# Appendix A. Limits and scaling of the saturated stress void in a bonded pad

## A.1 Premises and inputs

The two halves of a bonded pad are treated as one body of cubic metal, and the two bonded dielectrics as one homogeneous, isotropic, unbounded solid without remote load. At the anneal temperature $T_a$ the metal fills its cavity and both materials are stress-free. The assembly is then cooled uniformly to $T=T_a-\Delta T$. No metal enters or leaves the cavity, and the wall stays bonded and carries no interface tension. Tensile stress is positive.

The linear expansion coefficients, defined as $d\ln\ell/dT$ for a length $\ell$, are constants $\alpha_m$ for the metal and $\alpha_d<\alpha_m$ for the dielectric. With $V_{\rm pad}$ the volume of the unstressed cavity at $T$, define

$$f=\frac{V_{\rm void}}{V_{\rm pad}},\qquad f_0=3(\alpha_m-\alpha_d)\,\Delta T .$$

Section A.3 holds for any pad shape. Elsewhere the pad is a sphere of radius $R$ containing at most one void, a concentric sphere of radius $r$ with isotropic surface energy $\gamma$. The metal has bulk modulus $K$ and carries a uniform hydrostatic stress $\sigma$. The dielectric has shear modulus $G$. A constant mobility $M$, defined in Section A.6, sets the rate of metal transport.

The numerical setting is an Al pad with $R=$ 1000 nm, cooled from 250 °C to 20 °C in a model dielectric that stands for SiO₂.

| Input | Value | Origin |
|---|---|---|
| Al, $C_{11}$ | 106.75 GPa | compiled room-temperature value (Blaschke) |
| Al, $C_{12}$ | 60.41 GPa | compiled room-temperature value (Blaschke) |
| Al, $\alpha_m$ | 23.1 ppm/K | compiled room-temperature value (Kaye and Laby), held constant here |
| $\alpha_d$ | 0.5 ppm/K | assumed |
| $G$ | 30 GPa | assumed |
| $\gamma$ | 1 J/m² | assumed |
| $M$ | 1 × 10⁻²⁸ m²/(Pa s) | assumed |

Results that contain an assumed parameter are results of this model.

## A.2 Dimensional analysis

Apart from $f_0$ and the size of a starting void, the void fraction at time $t$ depends on six quantities: $K$, $G$, $\gamma$, $R$, $M$ and $t$. They involve three independent dimensions, pressure, length and time. By Buckingham's theorem they form three groups, such as $K/G$, $\gamma/(KR)$ and $MKt/R^2$. The equations below take their simplest form in the equivalent groups

$$\chi=\frac{3}{4}\cdot\frac{K}{G},\qquad \lambda=\frac{2\gamma}{\sigma_0r_0},\qquad s=\frac{t}{\tau}, \tag{A1}$$

which are built from the scales

$$B=\frac{K}{1+\chi},\qquad \sigma_0=Bf_0,\qquad r_0=Rf_0^{1/3},\qquad \tau=\frac{r_0^2}{M\sigma_0}. \tag{A2}$$

Saturation is the limit $s\to\infty$, in which $M$ drops out. If also $\gamma=0$, no length remains to compare with $R$, so the saturated fraction is independent of pad size. Dimensional analysis still allows a dependence on $\chi$, which the following volume balance removes.

## A.3 Thermal mismatch

Complete relaxation means zero stress in the metal. The cavity wall is then free of traction, and the dielectric contracts uniformly by its own thermal strain. If $V_a$ is the common volume of metal and cavity at $T_a$, their volumes at $T$ are

$$V_m=V_ae^{-3\alpha_m\Delta T},\qquad V_{\rm pad}=V_ae^{-3\alpha_d\Delta T}.$$

The void takes up the difference, so

$$f=1-e^{-f_0}=f_0\left(1-\frac{f_0}{2}+\dots\right). \tag{A3}$$

To first order in the mismatch,

$$\boxed{\frac{V_{\rm void}}{V_{\rm pad}}=3(\alpha_m-\alpha_d)\,\Delta T} \tag{A4}$$

No elastic constant has entered. The result therefore holds for a compliant dielectric as well as a rigid one, and it applies to a copper pad with $\alpha_m=\alpha_{\rm Cu}$.

For the Al pad, Eq. (A4) gives 1.559 % and Eq. (A3) gives 1.547 %. The leading relative correction, $f_0/2$, is 0.78 %. In the opposite regime, $f_0\gg1$, the fraction approaches unity with remainder $e^{-f_0}$. The crossover $f_0=1$ would need $\Delta T=$ 1.47 × 10⁴ K, more than the absolute anneal temperature, so any cooling of this pad lies on the small-mismatch side. Sections A.4 to A.6 work to leading order in $f_0$.

## A.4 Stiffness of the enclosure

A hydrostatic stress $\sigma$ strains a cubic crystal by $\sigma/(C_{11}+2C_{12})$ in every direction. The metal therefore dilates by $\sigma/K$, whatever its grain orientations, with $K=(C_{11}+2C_{12})/3=$ 75.9 GPa for Al.

In the dielectric, at distance $\rho$ from the centre, the radial solution of linear elasticity that decays at infinity is $u=A/\rho^2$. It has no dilatation, and its radial stress is $-4GA/\rho^3$. Setting this equal to $\sigma$ at $\rho=R$ gives $A=-\sigma R^3/(4G)$. The cavity volume then changes by the fraction $3u(R)/R=-3\sigma/(4G)$.

Stretching of the metal and inward motion of the wall both reduce the void:

$$f=f_0-\frac{\sigma}{K}-\frac{3\sigma}{4G}=f_0-\frac{\sigma}{B}. \tag{A5}$$

This identifies $B$ as the effective modulus, $\sigma_0$ as the stress in a void-free pad and $r_0$ as the void radius at zero stress. For $0\le\sigma\le\sigma_0$ neither elastic term exceeds $f_0$, so $f_0\ll1$ keeps the strains small at any $\chi$. The two stiffness regimes are

$$B=K(1-\chi+\dots)\quad(\chi\ll1),\qquad B=\frac{4G}{3}\left(1-\frac1\chi+\dots\right)\quad(\chi\gg1).$$

Per unit pad volume, the metal stores the elastic energy $\tfrac12\sigma^2/K$ and the dielectric stores $3\sigma^2/(8G)$. The second is $\chi$ times the first, so the crossover $\chi=1$, or $G=(3/4)K=$ 56.9 GPa, marks equal sharing.

The model pad has $\chi=$ 1.90, on the compliant side, and $B=$ 26.2 GPa. Its void-free stress is $\sigma_0=$ 408 MPa, against $Kf_0=$ 1.18 GPa for a rigid enclosure.

## A.5 Surface energy and pad size

Let $x=r/r_0$ and $y=x^3=f/f_0$. By Eq. (A5) the total elastic energy is $\tfrac12BV_{\rm pad}(f_0-f)^2$, and the void surface adds $4\pi r^2\gamma$. In units of $F_0=\tfrac12Bf_0^2V_{\rm pad}$ the free energy is

$$\phi(x)=(1-x^3)^2+3\lambda x^2,\qquad \phi'(x)=6x\left[\lambda-x(1-x^3)\right]. \tag{A6}$$

For $\lambda>0$ the void-free state, with $\phi=1$, is a local minimum. A void is stationary when

$$\lambda=y^{1/3}(1-y). \tag{A7}$$

Since $\sigma=\sigma_0(1-y)$, this is the Laplace condition $\sigma=2\gamma/r$: a void with surface energy leaves a residual tension. Substituting Eq. (A7) into Eq. (A6) gives the energy of a stationary void,

$$\phi-1=y(1-2y). \tag{A8}$$

The right side of Eq. (A7) vanishes at $y=0$ and $y=1$ and has a single maximum, at $y=1/4$, of height

$$\lambda_c=\frac{3}{4^{4/3}}.$$

Below $\lambda_c$ there are two roots. The larger, $y_+$, is a minimum of $\phi$ and is the saturated void. The smaller, $y_-$, is the maximum that separates it from the void-free state.

**Small $\lambda$.** Iterating $y=1-\lambda y^{-1/3}$ from $y=1$ gives

$$y_+=1-\lambda-\frac{\lambda^2}{3}+O(\lambda^3). \tag{A9}$$

Iterating $x=\lambda+x^4$ from $x=0$ gives $x_-=\lambda(1+\lambda^3+\dots)$. With Eq. (A8), the critical radius and the barrier are

$$r_-=\frac{2\gamma}{\sigma_0}(1+\lambda^3+\dots),\qquad \Delta F=\frac{16\pi\gamma^3}{3\sigma_0^2}(1+\lambda^3+\dots).$$

Both become independent of $R$ in a large pad, while the saturated radius grows in proportion to $R$. The model pad has $r_0=$ 250 nm, $\lambda=$ 0.0196, $r_-=$ 4.90 nm and $\Delta F=$ 627 eV. A starting void must be larger than $r_-$ to grow by descent in free energy.

**Crossovers.** By Eq. (A8), the saturated void and the void-free pad have equal energy at $y_+=1/2$, where $\lambda=\lambda_e=2^{-4/3}$. Between $\lambda_e=$ 0.397 and $\lambda_c=$ 0.472 the void is metastable. Expanding Eq. (A7) about its maximum gives $\lambda/\lambda_c=1-\tfrac{32}{9}(y-\tfrac14)^2+\dots$, and hence

$$y_\pm\simeq\frac14\pm3\sqrt{\frac{\delta}{32}},\qquad \delta=1-\frac{\lambda}{\lambda_c}\ll1. \tag{A10}$$

The saturated branch thus ends at the finite fraction $f_0/4$.

**Large $\lambda$.** For $\lambda>\lambda_c$, Eq. (A6) gives $\phi'>0$ at every $x>0$. The void-free state is the sole minimum, with $f=0$ and $\sigma=\sigma_0$ regardless of $\lambda$.

**Thresholds.** Written out,

$$\lambda=\frac{2\gamma(1+\chi)}{KR\,[3(\alpha_m-\alpha_d)\Delta T]^{4/3}}.$$

A smaller pad, a smaller cooling interval or a softer dielectric can each drive $\lambda$ to $\lambda_c$. Varying one at a time, a stable void requires

$$R>\frac{2\gamma}{\lambda_cBf_0^{4/3}},\qquad \Delta T>\frac{1}{3(\alpha_m-\alpha_d)}\left(\frac{2\gamma}{\lambda_cBR}\right)^{3/4},\qquad \chi<\frac{\lambda_cKRf_0^{4/3}}{2\gamma}-1 .$$

For the model these limits are $R>$ 41.5 nm, $\Delta T>$ 21.1 K and $G>$ 0.827 GPa. The equal-energy radius is 49.4 nm. The table compares the root of Eq. (A7) with the series (A9) at the full cooling interval.

The scaled void fraction $y=f/f_0$ at the two roots of Eq. (A7) is plotted against pad radius, with $\Delta T=$ 230 K, $B=$ 26.2 GPa and $\gamma=$ 1 J/m² held fixed. In a large pad the saturated void $y_+$ approaches the size-independent value of Eq. (A4) and follows the series (A9) closely. As the pad shrinks, $y_+$ falls below the series, becomes metastable at $R=$ 49.4 nm and meets the critical void $y_-$ at $y=1/4$ and $R=$ 41.5 nm, below which no void is stable.

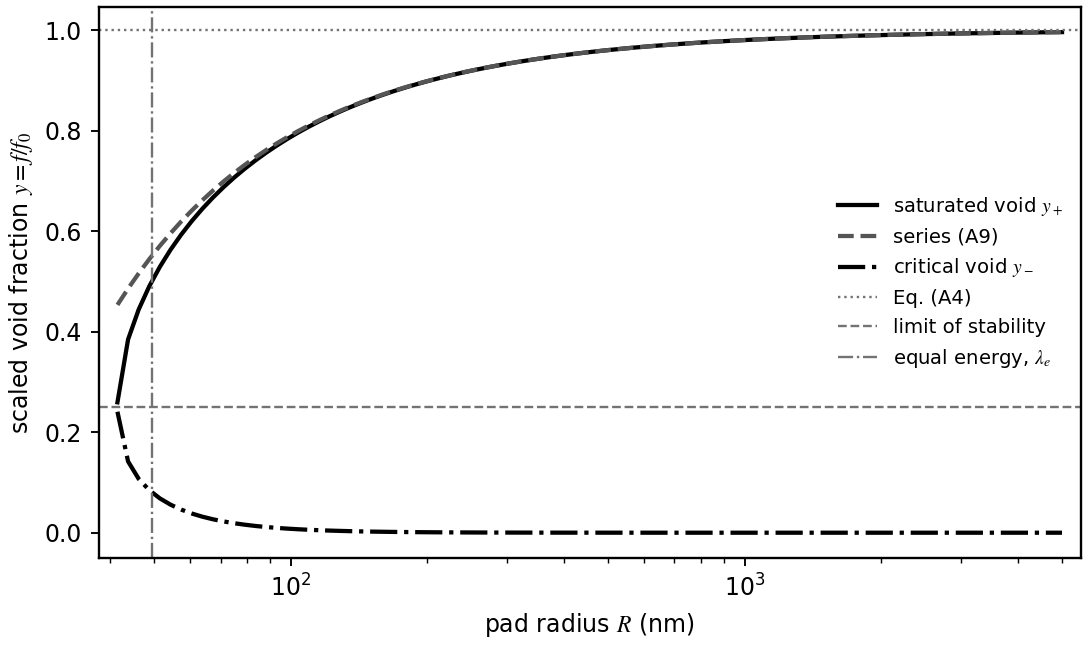

| $R$ (nm) | $\lambda$ | $y_+$, root | $y_+$, series | Residual $\sigma$ (MPa) |
|---|---|---|---|---|
| 50 | 0.392 | 0.509 | 0.557 | 201 |
| 200 | 0.0980 | 0.898 | 0.899 | 41.5 |
| 1000 | 0.0196 | 0.980 | 0.980 | 8.06 |
| 5000 | 0.00392 | 0.996 | 0.996 | 1.60 |

## A.6 Time

Take the cooling as a step at $t=0$. Let $\psi$ be minus the chemical potential of the metal per atomic volume, measured from flat, unstressed metal. The mobility is defined by the volume flux $\mathbf j=M\nabla\psi$. At the void surface $\psi=2\gamma/r$. The transport model has three further premises: the flux is quasi-stationary, metal leaving the void is deposited uniformly throughout the remaining metal, and the volume average of $\psi$ equals $\sigma$.

With $Q=dV_{\rm void}/dt$ and $q=r/R$, the volume crossing the sphere of radius $\rho$ per unit time is $4\pi\rho^2M\,d\psi/d\rho=Q(1-\rho^3/R^3)/(1-q^3)$. Integration gives

$$\psi(\rho)-\frac{2\gamma}{r}=\frac{Q}{4\pi M(1-q^3)}\left[\frac1r-\frac1\rho-\frac{\rho^2-r^2}{2R^3}\right],$$

and averaging over the metal gives

$$\sigma-\frac{2\gamma}{r}=\frac{Q}{4\pi Mr}\left[1-\frac95q+O(q^3)\right].$$

The $O(q^3)$ term is of order $f_0$ and is dropped. Inserting $Q=4\pi r^2\,dr/dt$ and Eq. (A5) yields

$$(1-bx)\,x\frac{dx}{ds}=1-x^3-\frac{\lambda}{x},\qquad b=\frac95f_0^{1/3}. \tag{A11}$$

The model pad has $b=$ 0.450. The right side equals $-\phi'/(6x^2)$, so for $bx<1$ the void moves downhill in free energy and comes to rest at the root $y_+$ if it starts above $y_-$.

For $\lambda=0$ and a vanishingly small starting void, Eq. (A11) integrates to

$$s=-\frac{1-b}{3}\ln(1-x^3)+\frac12\ln(1+x+x^2)-\frac{1}{\sqrt3}\left[\arctan\frac{2x+1}{\sqrt3}-\frac{\pi}{6}\right]. \tag{A12}$$

**Short times.** For small $x$, $s=x^2/2-bx^3/3+\dots$, which inverts to

$$y=(2\cdot s)^{3/2}\left(1+b\sqrt{2\cdot s}+\dots\right).$$

**Long times.** As $x\to1$ the first logarithm diverges and the other terms tend to a constant $s_1$, so

$$1-y\simeq\exp\left[-\frac{3(s-s_1)}{1-b}\right],\qquad s_1=\frac{\ln3}{2}-\frac{\pi}{6\sqrt3}.$$

**Crossover.** Define the crossover by $y=1/2$. Equation (A12) places it at $s_{1/2}=$ 0.306. With $\tau=$ 1.53 × 10⁶ s, half of the saturated volume forms in 4.67 × 10⁵ s. Because $\tau=R^2(1+\chi)/(MKf_0^{1/3})$, this time scales as $R^2$ and as $1+\chi$ at fixed $K$, $M$ and $f_0$. At $\lambda=0$ a softer dielectric therefore delays saturation and leaves the final volume unchanged.

For finite $\lambda$, linearizing Eq. (A11) about the saturated void shows that deviations decay as $e^{-ks}$, with

$$k=\frac{4y_+-1}{y_+^{2/3}\left(1-b\,y_+^{1/3}\right)}.$$

The model pad has $k=$ 5.35, compared with $3/(1-b)=$ 5.45 at $\lambda=0$. By Eq. (A10), $k$ vanishes as $\delta^{1/2}$ at $\lambda_c$, so the relaxation time diverges as the void reaches its limit of stability.

## A.7 Regimes and their crossovers

| Group | Small regime | Large regime | Crossover | Model pad |
|---|---|---|---|---|
| $f_0$ (at $\lambda=0$) | $f\simeq f_0(1-f_0/2)$ | $f\to1$ | $f_0=1$ | 0.0156 |
| $\chi$ | $B\simeq K(1-\chi)$ | $B\simeq\tfrac43G(1-1/\chi)$ | $\chi=1$ | 1.90 |
| $\lambda$ | $f\simeq f_0(1-\lambda)$ | $f=0$ | $\lambda_e$ and $\lambda_c$ | 0.0196 |
| $s$ (at $\lambda=0$) | $f\simeq f_0(2\cdot s)^{3/2}$ | $f\to f_0$ | $s_{1/2}$ | reached at 4.67 × 10⁵ s |

Equation (A4) is the limit $f_0\ll1$, $\lambda\ll1$, $s\gg1$ for a pad that contains a void larger than $r_-$. It carries no separate condition on $\chi$. Adding the first-order corrections from Eqs. (A3) and (A9) gives

$$\frac{V_{\rm void}}{V_{\rm pad}}\simeq f_0\left(1-\frac{f_0}{2}-\lambda\right).$$

Both corrections reduce the void, and they are equal at $R_\times=4\gamma/(Bf_0^{7/3})$, which is 2510 nm in the model. The pad of radius 1000 nm lies below $R_\times$, so surface energy supplies the larger correction, and its saturated void fraction is 1.52 % against the first-order value of 1.56 %.